# The widest clean mask stripe: a wrong attempt and its repair

## Premises

**Lecturer:** The attempt you have brought is wrong, and so is the width it ends with. State the premises first, so that we can find the line that does not follow from them.

**Student:** AlGaAs grows selectively in the windows of an SiO₂ mask. The mask is a long stripe, $-W/2\le x\le W/2$. Aluminium adatoms on it have the areal density $n(x)$, diffuse with a constant coefficient $D$, and desorb after a mean time $\tau$ without returning. Both edges are perfect sinks, so $n(\pm W/2)=0$. The state is steady, and the adatoms do not interact until $n$ reaches a critical density $n_c$, at which nuclei form. I call a stripe clean if $n<n_c$ everywhere on it. For now I leave gallium out.

**Lecturer:** And what do you take for the gas?

**Student:** Each precursor molecule has mass $m$ and carries one metal atom. The molecules moving towards the mask have the Maxwell distribution of an ideal gas at temperature $T$ and partial pressure $p$. This is the pressure just above the surface, and I take it to be the same for every $x$ and $W$. A molecule that strikes the mask either decomposes on the spot and leaves an adatom, or returns intact to the gas.

The conditions are $T$ = 950 K, $p$ = 0.01 Pa and $m$ = 72 amu. For a slowly moving aluminium adatom I assume $D$ = 10⁻⁶ cm²/s, $\tau$ = 0.01 s and $n_c$ = 5 × 10¹¹ cm⁻². These are parameters of a model, so every width below belongs to the model and is no measured property of SiO₂.

## The wrong attempt

**Student:** I begin with the impinging flux. With $v$ the velocity component towards the surface and $k_B$ the Boltzmann constant,

$$J=\frac{p}{k_BT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi mk_BT}}. \tag{1}$$

That gives $J$ = 1.01 × 10¹⁶ cm⁻² s⁻¹. If $F$ adatoms are created per unit area and time, the steady balance of diffusion, desorption and supply is

$$D\,n''-\frac{n}{\tau}+F=0, \tag{2}$$

where primes denote derivatives with respect to $x$. Every molecule brings one aluminium atom, so I put

$$F=J. \tag{3, wrong}$$

The diffusion length on the mask is $L_m=\sqrt{D\tau}$ = 1 µm. The solution that vanishes at both edges peaks at the centre, where

$$n(0)=J\tau\left[1-\operatorname{sech}\frac{W}{2L_m}\right]. \tag{4, wrong}$$

Setting this equal to $n_c$, with $J\tau>n_c$, I get

$$W_{\rm wrong}=2L_m\operatorname{arccosh}\frac{1}{1-n_c/(J\tau)}. \tag{5, wrong}$$

My answer is 0.200 µm. A stripe of 2 µm would have a central density of 70.9 times $n_c$, so I rejected that layout.

## The symptom

**Lecturer:** Apply your result to a mask so inert that every molecule returns intact. How many adatoms does that mask carry?

**Student:** None, so it is clean at every width.

**Lecturer:** Yet (5) still gives 0.200 µm. It contains no quantity that distinguishes a mask that decomposes every molecule from one that decomposes none. That is the symptom: the formula predicts nuclei made of atoms that were never released.

**Student:** An inert mask is an extreme case. If some molecules decompose, my solution satisfies the balance (2), so it must conserve aluminium.

**Lecturer:** Then count the atoms. Let $s$ be the probability that one collision with the mask leaves an adatom, and take it to be independent of $x$ and $n$. For our model assume $s$ = 0.01. Integrating (2) across the stripe gives, per unit length of stripe,

$$FW=\frac{1}{\tau}\int_{-W/2}^{W/2}n\,dx+D\left[n'(-W/2)-n'(W/2)\right]. \tag{6}$$

The first term on the right is the loss by desorption, and the second is the loss into the two sinks. A further $(1-s)JW$ atoms leave inside intact molecules, while $JW$ arrive. Hence

$$\frac{\text{atoms leaving}}{\text{atoms arriving}}=\frac{(1-s)J+F}{J}. \tag{7}$$

With your $F=J$ this is $2-s$. In your steady state 1.99 aluminium atoms leave the mask for each one that arrives.

## The faulty line

**Student:** So I counted the intact molecules twice, once as returning to the gas and once as adatoms. Is the flux (1) at fault?

**Lecturer:** No, (1) counts collisions correctly, and (2) balances adatoms correctly. The fault is line (3), which equates the impinging precursor flux with the flux that leaves metal adatoms on the dielectric. In a steady state the ratio (7) must equal 1, and that requires

$$F=sJ=\frac{s\,p}{\sqrt{2\pi mk_BT}}. \tag{8}$$

Your line is the special case $s=1$, which was not among your premises. In the model, $F$ = 1.01 × 10¹⁴ cm⁻² s⁻¹.

**Student:** But a molecule that rebounds can be scattered in the gas and strike the mask again. After enough attempts it decomposes anyway.

**Lecturer:** You defined $p$ as the pressure just above the surface. The flux $J$ therefore includes every collision, whether it is a molecule's first or a later one. Each collision has the probability $s$ of leaving an adatom, so an extra allowance for returns would count them a second time.

## The mended derivation

**Lecturer:** Keep (2) and use the source (8). The general solution is the constant $F\tau$ plus a combination of $\cosh(x/L_m)$ and $\sinh(x/L_m)$. The two edge conditions remove the odd term and fix the even one:

$$n(x)=F\tau\left[1-\frac{\cosh(x/L_m)}{\cosh(W/2L_m)}\right]. \tag{9}$$

In (6), the sinks now take $2FL_m\tanh(W/2L_m)$ and desorption takes $FW-2FL_m\tanh(W/2L_m)$. Together they remove $sJW$, and the intact molecules carry off the rest of $JW$.

The density is largest at $x=0$, so the stripe is clean when

$$F\tau\left[1-\operatorname{sech}\frac{W}{2L_m}\right]<n_c. \tag{10}$$

The bracket rises steadily from 0 towards 1 as $W$ grows. If $F\tau\le n_c$, every finite width satisfies (10). If $F\tau>n_c$, equality is reached at $\operatorname{sech}(W/2L_m)=1-n_c/(F\tau)$, and stripes stay clean up to

$$\boxed{W_{\max}=2L_m\operatorname{arccosh}\frac{1}{1-n_c/(F\tau)}},\qquad F=sJ. \tag{11}$$

This holds under your premises of a steady state, perfect sinks, a uniform source, constant $D$ and $\tau$, and a sharp threshold. The inert mask has $F=0$ and is clean at every width, so the symptom is gone.

**Student:** Suppose the adatoms do not desorb at all. Then $L_m$ diverges while the arccosh goes to zero, and I cannot read off a width.

**Lecturer:** Drop $n/\tau$ from (2). The solution is the parabola $n=F(W^2/4-x^2)/(2D)$, which is also the limit of (9) for $\tau\to\infty$. Its peak is $FW^2/(8D)$, and this reaches $n_c$ at

$$W_0=\sqrt{\frac{8Dn_c}{F}}. \tag{12}$$

Without desorption, your line (3) therefore makes the width too small by the factor $\sqrt{s}$.

## Can another parameter absorb the slip?

**Student:** A rebound and a desorption both return aluminium to the gas. Why not keep $F=J$ and shorten the lifetime to $s\tau$?

**Lecturer:** That repairs the plateau density, since $J\cdot s\tau=F\tau$. It also shortens the diffusion length to $\sqrt{s}\,L_m$, so the width becomes $\sqrt{s}\,W_{\max}$, or 0.262 µm, and is still wrong. The probability $s$ decides whether an adatom is created. The lifetime $\tau$ decides how long it has to reach an edge once it exists, and a rebounding molecule does nothing to shorten that time.

**Student:** Then I keep $\tau$ and raise the threshold to $n_c/s$.

**Lecturer:** That reproduces (11), because $n_c$ and $F$ enter it through their ratio. But you have then put the same factor $s$ back in another place, and your densities remain too high by $1/s$. It also follows that a limiting width cannot determine $n_c$ and $s$ separately, even when $J$, $D$ and $\tau$ are known.

## The size of the error

**Student:** With the assumed $s$, I expect the true width to be $1/\sqrt{s}$ = 10 times mine.

**Lecturer:** With desorption that is a lower bound. Put $z=W_{\max}/(4L_m)$ and use $1-\operatorname{sech}2z=2\tanh^2z/(1+\tanh^2z)$. Equality in (10) turns (12) into $W_0=4L_m\tanh z/\sqrt{1+\tanh^2z}$, so

$$W_{\max}=W_0\,G(z),\qquad G(z)=\frac{z}{\tanh z}\sqrt{1+\tanh^2z}. \tag{13}$$

Both factors of $G$ start from 1 and increase with $z$. The second does so because $\tanh z$ increases, and the first has the positive derivative $(\sinh 2z-2z)/(2\sinh^2z)$.

Your width obeys the same relation with $J$ in place of $F$ and with $z_w=W_{\rm wrong}/(4L_m)$ in place of $z$. For $s<1$ your source is the larger one, so $z_w<z$. Whenever $F\tau>n_c$, therefore,

$$\frac{W_{\max}}{W_{\rm wrong}}=\frac{1}{\sqrt{s}}\,\frac{G(z)}{G(z_w)}>\frac{1}{\sqrt{s}}. \tag{14}$$

In the model $F\tau/n_c$ = 2.01, and (11) gives $W_{\max}$ = 2.62 µm against your 0.200 µm. The ratio is 13.1. The stripe of 2 µm that you rejected has a central density of 0.709 times $n_c$ and is clean.

**Student:** Aluminium is slow in this model. Surely it is the low mobility that controls the width, more than the source does.

**Lecturer:** Both (5) and (11) are proportional to $\sqrt{D}$. Lowering the mobility narrows both widths and leaves their ratio unchanged. The ratio does depend on the pressure, because $W_{\max}$ diverges as $F\tau$ falls to $n_c$. By (8), every width is clean at or below

$$p_*=\frac{n_c\sqrt{2\pi mk_BT}}{s\,\tau}. \tag{15}$$

This is 0.00496 Pa, whereas your line (3) puts it at 4.96 × 10⁻⁵ Pa. Between those pressures you predict a finite limit where the model has none. With the other parameters fixed, the widths are:

| $p$ (Pa) | $W_{\rm wrong}$ (µm) | $W_{\max}$ (µm) | $W_{\max}/W_{\rm wrong}$ |
|---|---|---|---|
| 0.002 | 0.450 | no limit | unbounded |
| 0.006 | 0.258 | 4.88 | 18.9 |
| 0.01 | 0.200 | 2.62 | 13.1 |
| 0.1 | 0.0630 | 0.644 | 10.2 |

At high pressure $z$ and $z_w$ both tend to zero, so the ratio approaches $1/\sqrt{s}$ from above.

Your width (5) lies more than a factor of 10 below the mended width (11) all along the plot against pressure, drawn for $s$ = 0.01, $L_m$ = 1 µm and the other parameters unchanged. At high pressure the two run nearly parallel on the logarithmic axes, and $W_{\max}$ merges with the width $W_0\propto p^{-1/2}$ of (12), which neglects desorption. As $p$ falls towards $p_*$ = 0.00496 Pa, $W_{\max}$ turns upwards and diverges, while your curve shows no sign of that threshold.

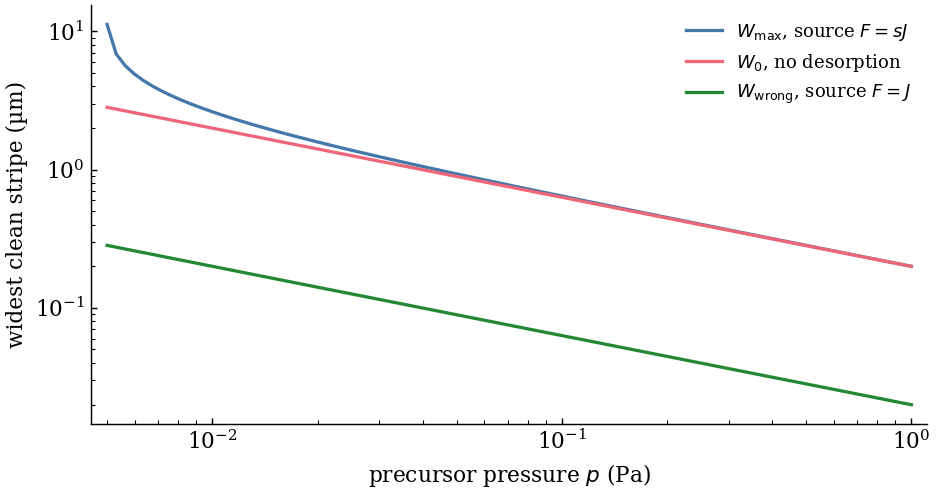

## Adding gallium

**Student:** The layer is AlGaAs, and gallium adatoms could help to form the nuclei. Does the comparison survive when I include them?

**Lecturer:** Let the two species move independently, and apply the same threshold $n_c$ to the sum of their densities. Give the gallium precursor a partial pressure of 0.03 Pa and a mass of 115 amu. Assume the same $s$, a larger diffusion coefficient of 10⁻⁴ cm²/s, and a shorter lifetime of 0.001 s.

For gallium, $F\tau/n_c$ is then 0.478, so by itself it leaves every width clean. Line (3) would instead give it a limit of 1.30 µm.

With both species present, each has a profile of the form (9) that peaks at the centre. The limiting width solves

$$\sum_{i=\mathrm{Al,\,Ga}}F_i\tau_i\left[1-\operatorname{sech}\frac{W}{2\sqrt{D_i\tau_i}}\right]=n_c. \tag{16}$$

The left side increases with $W$, so there is at most one root. With $F_i=sJ_i$ it lies at 2.54 µm, where the slow aluminium supplies 96.4 % of the central density. With the faulty $F_i=J_i$ it lies at 0.197 µm. In this model of AlGaAs on SiO₂, counting every impinging molecule as an adatom underestimates the widest clean stripe by a factor of 12.9.